# Heating-rate shift of the relaxation onset

A strained layer is heated at a constant rate $B$, and its onset temperature $T_d$ is the temperature at which the strain relieved by dislocations reaches a fixed detection limit. A faster ramp moves $T_d$ upward. This page derives the relation between $B$ and $T_d$, and shows that a plot of $\ln(B/T_d^2)$ against $1/T_d$ has a slope that tends to $-Q/k_B$ when $Q/(k_BT_d)$ is large. Here $Q$ is the activation energy of the relaxation rate. Explicit bounds on the slope are derived as well.

## Premises and conventions

Strains are counted as positive magnitudes, temperatures are absolute, and $\ln$ is the natural logarithm.

1. **Layer.** Thickness and composition stay fixed during the ramp. Let $\varepsilon_m$ be the mismatch strain and $\varepsilon_{eq}$ the strain that the layer would keep at equilibrium, both taken as independent of temperature. The relieved strain is $g$, with $g=0$ at the start. The excess strain is $s=\varepsilon_m-\varepsilon_{eq}-g$. The layer is metastable, which here means $s>0$ at the start.
2. **Rate law.** The relieved strain grows as
$$\frac{dg}{dt}=K_0\,s^2\,e^{-Q/(k_BT)}\,(g+g_0).$$
The constant $g_0>0$ represents the dislocations present at the start. $K_0$ has the unit of an inverse time. $K_0$, $Q$ and $g_0$ do not depend on temperature.
3. **Slight relaxation.** The detection limit $g_d$ is small compared with the initial excess strain, and $s$ is held at its initial value. Step 6 removes this premise.
4. **Ramp.** The temperature is $T=T_i+Bt$ with $B>0$. The start temperature $T_i$ is low enough that relaxation accumulated below it may be added without a relevant change. Step 2 gives a bound for this.
5. **Comparison.** Between ramps only $B$ changes. The layers share $s$, $g_0$, $g_d$, $K_0$ and $Q$.

By premise 2, $K_0s^2e^{-Q/(k_BT)}$ is the growth rate of $\ln(g+g_0)$, not of $g$ itself. This is the origin of the logarithm in the next step.

## Step 1: Separate the rate law

Divide the rate law by $g+g_0$ and replace $dt$ by $dT/B$, as premise 4 allows:
$$\frac{dg}{g+g_0}=\frac{K_0s^2}{B}\,e^{-Q/(k_BT)}\,dT .$$

Integrate the left side from $0$ to $g_d$ and the right side from $T_i$ to $T_d$. With $s$ constant,
$$\Lambda\equiv\ln\!\left(1+\frac{g_d}{g_0}\right)=\frac{K_0s^2}{B}\int_{T_i}^{T_d}e^{-Q/(k_BT)}\,dT .$$

The left side is a fixed number for a given layer and detection limit. Each ramp must therefore accumulate the same amount $\Lambda$, and a faster ramp has less time at each temperature to do so.

## Step 2: Extend the integral to zero temperature

Define
$$J(T)=\int_0^T e^{-Q/(k_BT')}\,dT',\qquad x=\frac{Q}{k_BT}.$$

The integral in step 1 is $J(T_d)-J(T_i)$. To compare the two terms, substitute $u=Q/(k_BT')$. Then $dT'=-(Q/k_B)\,du/u^2$, and the limits $0$ and $T$ become $\infty$ and $x$:
$$J(T)=\frac{Q}{k_B}\int_x^\infty\frac{e^{-u}}{u^2}\,du .$$

Write $x_i=Q/(k_BT_i)$ and $x_d=Q/(k_BT_d)$. In $J(T_i)$ shift the variable by $u=v+(x_i-x_d)$. The exponential yields the factor $e^{-(x_i-x_d)}$, and the denominator becomes larger than $v^2$. Hence
$$r\equiv\frac{J(T_i)}{J(T_d)}<e^{-(x_i-x_d)} .$$

Premise 4 means that $r$ is small enough to drop. The onset condition is then
$$\boxed{\;\frac{K_0s^2}{B}\,J(T_d)=\Lambda\;}$$

$J$ rises steadily from zero without limit, so each $B$ has one onset temperature, and $T_d$ rises with $B$.

## Step 3: Evaluate the integral and bound it

Let
$$I_n(x)=\int_x^\infty e^{-u}u^{-n}\,du .$$
Integration by parts gives
$$I_n=\frac{e^{-x}}{x^n}-n\,I_{n+1}.$$

Define the dimensionless factor $f(x)=x^2e^xI_2(x)$. Since $J=(Q/k_B)I_2$ and $(Q/k_B)/x^2=k_BT^2/Q$,
$$J(T)=\frac{k_BT^2}{Q}\,e^{-Q/(k_BT)}\,f(x).$$

For computation, the recurrence with $n=1$ gives $I_2=e^{-x}/x-I_1$. With the exponential integral, $I_1(x)=-\mathrm{Ei}(-x)$, so
$$f(x)=x\left[1+x\,e^x\,\mathrm{Ei}(-x)\right].$$

Two inequalities enclose $f$. Both use $I_{n+1}<I_n/x$, which holds because $1/u<1/x$ inside the integral.

**Lower bound.** The recurrence with $n=2$, multiplied by $x^2e^x$, reads $f=1-2x^2e^xI_3$. Inserting $I_3<I_2/x$ gives $f>1-2f/x$, and therefore
$$f>\frac{x}{x+2}.$$

**Upper bound.** The recurrence with $n=3$ and $I_4<I_3/x$ give
$$I_3>\frac{e^{-x}}{x^3}-\frac{3}{x}I_3
\quad\Longrightarrow\quad
I_3>\frac{e^{-x}}{x^2(x+3)}.$$
Inserting this into $f=1-2x^2e^xI_3$ yields
$$f<1-\frac{2}{x+3}=\frac{x+1}{x+3}.$$

Both bounds tend to 1 as $x\to\infty$, so $f\to1$. For $Q\gg k_BT_d$ the onset condition takes its leading form
$$\boxed{\;K_0s^2\,\frac{k_BT_d^2}{BQ}\,e^{-Q/(k_BT_d)}\simeq\ln\!\left(1+\frac{g_d}{g_0}\right)\;}$$

The factor $k_BT_d^2/Q$ is a temperature interval. Divided by $B$, it is a time. With $f$ retained, the whole ramp accumulates as much as an isothermal hold at $T_d$ of duration
$$t_{\rm eff}=\frac{J(T_d)\,e^{x_d}}{B}=\frac{T_d\,f(x_d)}{x_d\,B}.$$

## Step 4: Solve for the onset

Set
$$M=\frac{K_0s^2Q}{k_BB\Lambda}.$$
Since $k_BT_d^2/Q=(Q/k_B)/x_d^2$, the condition with $f$ retained is
$$x_d^2e^{x_d}=M\,f(x_d).$$

In leading form $f$ is replaced by 1. The square root of $x^2e^x=M$, divided by 2, is $(x/2)e^{x/2}=\sqrt M/2$. With the principal Lambert function $W$, defined by $We^W=z$,
$$x_{\rm lead}=2W\!\left(\frac{\sqrt M}{2}\right),\qquad T_{\rm lead}=\frac{Q}{k_Bx_{\rm lead}} .$$

Because $f<1$ and $x^2e^x$ increases with $x$, the condition with $f$ has the smaller root $x_d$. The leading form therefore places the onset too low: $T_{\rm lead}<T_d$.

## Step 5: Find the slope of the plot

Insert the result for $J$ into the onset condition, divide by $T_d^2$ and take the logarithm:
$$\ln\frac{B}{T_d^2}=\ln\frac{K_0s^2k_B}{Q\Lambda}-x_d+\ln f(x_d).$$
The arguments of the two logarithms that carry units are expressed in the same unit. A change of unit moves the line vertically and leaves its slope unchanged.

The first term on the right does not depend on $B$ or $T_d$. The second is $-(Q/k_B)(1/T_d)$. The third needs the derivative of $f$. From $\ln f=2\ln x+x+\ln I_2$ and $dI_2/dx=-e^{-x}/x^2$,
$$\frac{f'}{f}=\frac2x+1-\frac{e^{-x}}{x^2I_2}=\frac2x+1-\frac1f .$$

Since $dx_d/d(1/T_d)=Q/k_B$, the slope is
$$\frac{d\ln(B/T_d^2)}{d(1/T_d)}=-\frac{Q}{k_B}\,\sigma(x_d),\qquad
\sigma(x)=\frac1f-\frac2x .$$

The bounds of step 3 now enclose the slope. The lower bound on $f$ gives $1/f<1+2/x$, hence $\sigma<1$. The upper bound gives $1/f>1+2/(x+1)$. Together,
$$\boxed{\;1-\frac{2}{x(x+1)}<\sigma(x)<1\;}$$

As $x\to\infty$, $\sigma\to1$ and the slope tends to $-Q/k_B$. The deviation is at most of second order in $k_BT_d/Q$.

**Why $T_d^2$ belongs in the plot.** Without it, the same calculation gives
$$\frac{d\ln B}{d(1/T_d)}=-\frac{Q}{k_B}\frac1f .$$
An activation energy read from this slope lies between $Q[1+2/(x+1)]$ and $Q(1+2/x)=Q+2k_BT_d$. Its deviation from $Q$ is of first order in $k_BT_d/Q$. Dividing $B$ by $T_d^2$ removes the first-order term.

The apparent activation energy, divided by $Q$, is plotted against $x_d=Q/(k_BT_d)$ for both choices of ordinate, together with the lower bound on $\sigma$. No other parameter enters these curves. The value from $\ln B$ approaches 1 slowly from above, while the value from $\ln(B/T_d^2)$ stays between its lower bound and 1 and approaches 1 much sooner.

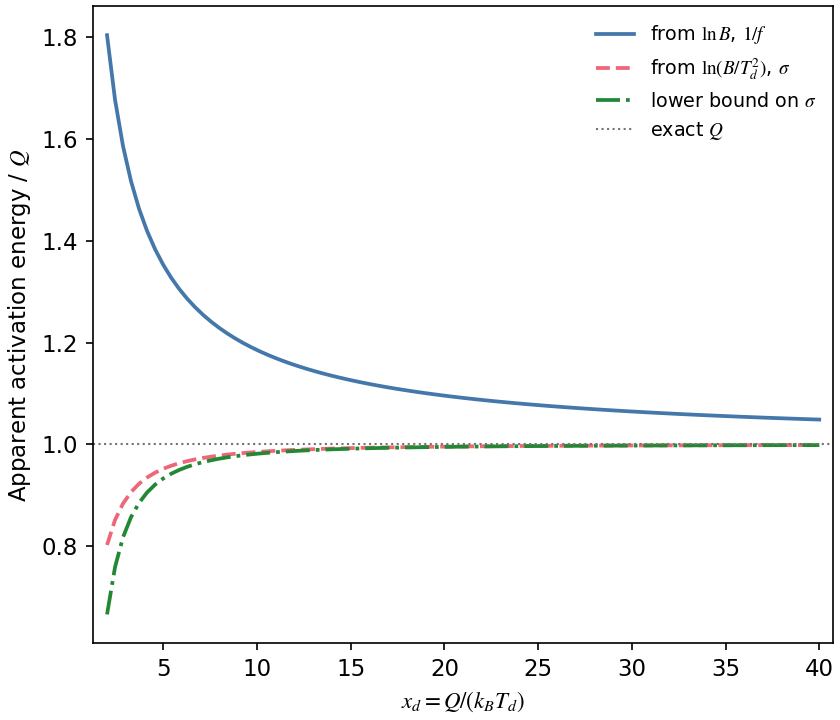

**Two ramps.** By the mean value theorem, the slope of the straight line through two points equals the derivative at some intermediate $1/T$. The lower bound on $\sigma$ increases with $x$. The apparent energy
$$Q_{\rm app}=-k_B\,\frac{\ln(B_2/T_2^2)-\ln(B_1/T_1^2)}{1/T_2-1/T_1}$$
therefore lies below $Q$ and above $Q\{1-2/[x_2(x_2+1)]\}$, where $x_2=Q/(k_BT_2)$ belongs to the hotter onset.

**Size of the shift.** From $B\propto J(T_d)$ and $dJ/dT=e^{-x}$,
$$\frac{d\ln B}{dT_d}=\frac{e^{-x_d}}{J(T_d)}=\frac{x_d}{T_df(x_d)},\qquad
\frac{dT_d}{d\ln B}=\frac{T_d\,f(x_d)}{x_d}.$$
The last expression equals $J(T_d)e^{x_d}$. Its derivative with respect to $T_d$ is $1-f>0$, so each further factor in $B$ shifts the onset by more than the previous equal factor.

## Step 6: Let the excess strain fall

Now drop the premise of constant $s$ and write $s=s_0-g$, with $g_d<s_0$. The rate law still separates:
$$G\equiv\int_0^{g_d}\frac{dg}{(g+g_0)(s_0-g)^2}=\frac{K_0}{B}J(T_d).$$

$G$ takes the place of $\Lambda/s^2$. It depends on $g_d$, $g_0$ and $s_0$, but not on $B$ or $T_d$. It moves the line vertically, and the slope formula of step 5 remains unchanged.

The constant-strain premise thus affects the position of the onset, but not the slope at a given $T_d$. Since $s_0-g_d\le s_0-g\le s_0$ over the integration range,
$$\frac{\Lambda}{s_0^2}<G<\frac{\Lambda}{(s_0-g_d)^2}.$$
As $g_d/s_0\to0$ the bounds approach each other in ratio, which recovers the result for slight relaxation. At finite $g_d$, $G$ exceeds $\Lambda/s_0^2$ and the onset lies higher than for constant $s$.

## Numerical illustration: a furnace ramp

Consider a model of a metastable Si$_{1-c}$Ge$_c$ layer with $c$ = 0.2, heated from 600 K at 5 K per minute. A second, identical layer is heated at 20 K per minute. The model parameters are all assumed:

- activation energy $Q$ = 2.2 eV
- rate constant $K_0$ = 3 × 10¹⁵ s⁻¹
- initial excess strain $s$ = 0.005
- initial dislocation term $g_0$ = 10⁻⁵
- detection limit $g_d$ = 10⁻⁴

The composition identifies the layer. It is not used in the calculation, and the results below follow from the assumed parameters and the given ramps.

**Required accumulation.** The detection limit gives $\Lambda$ = 2.398. At the slower ramp, $M$ = 9.58 × 10¹⁵.

**Onsets.** Solving $x_d^2e^{x_d}=Mf(x_d)$ for each ramp gives:

| Ramp (K per minute) | $x_d$ | $f(x_d)$ | $T_d$ (K) |
|---|---|---|---|
| 5 | 29.94 | 0.9391 | 852.8 |
| 20 | 28.64 | 0.9366 | 891.5 |

The faster ramp raises the onset by 38.7 K. For the slower ramp the leading form gives 851.1 K, below the value in the table as step 4 requires. The same ramp accumulates as much relaxation as a hold of 321 s at its onset temperature.

**Checks on the premises.** Extending the integral below the start temperature adds a fraction smaller than 3.3 × 10⁻⁶ at the slower ramp. Letting the excess strain fall as in step 6 raises that onset by 0.34 K.

**Recovered activation energy.** The two tabulated onsets, used without rounding, give $Q_{\rm app}$ = 2.195 eV from $\ln(B/T_d^2)$. The same points give 2.346 eV from $\ln B$ alone. The assumed input was 2.2 eV, so the division by $T_d^2$ brings the recovered value closer to it.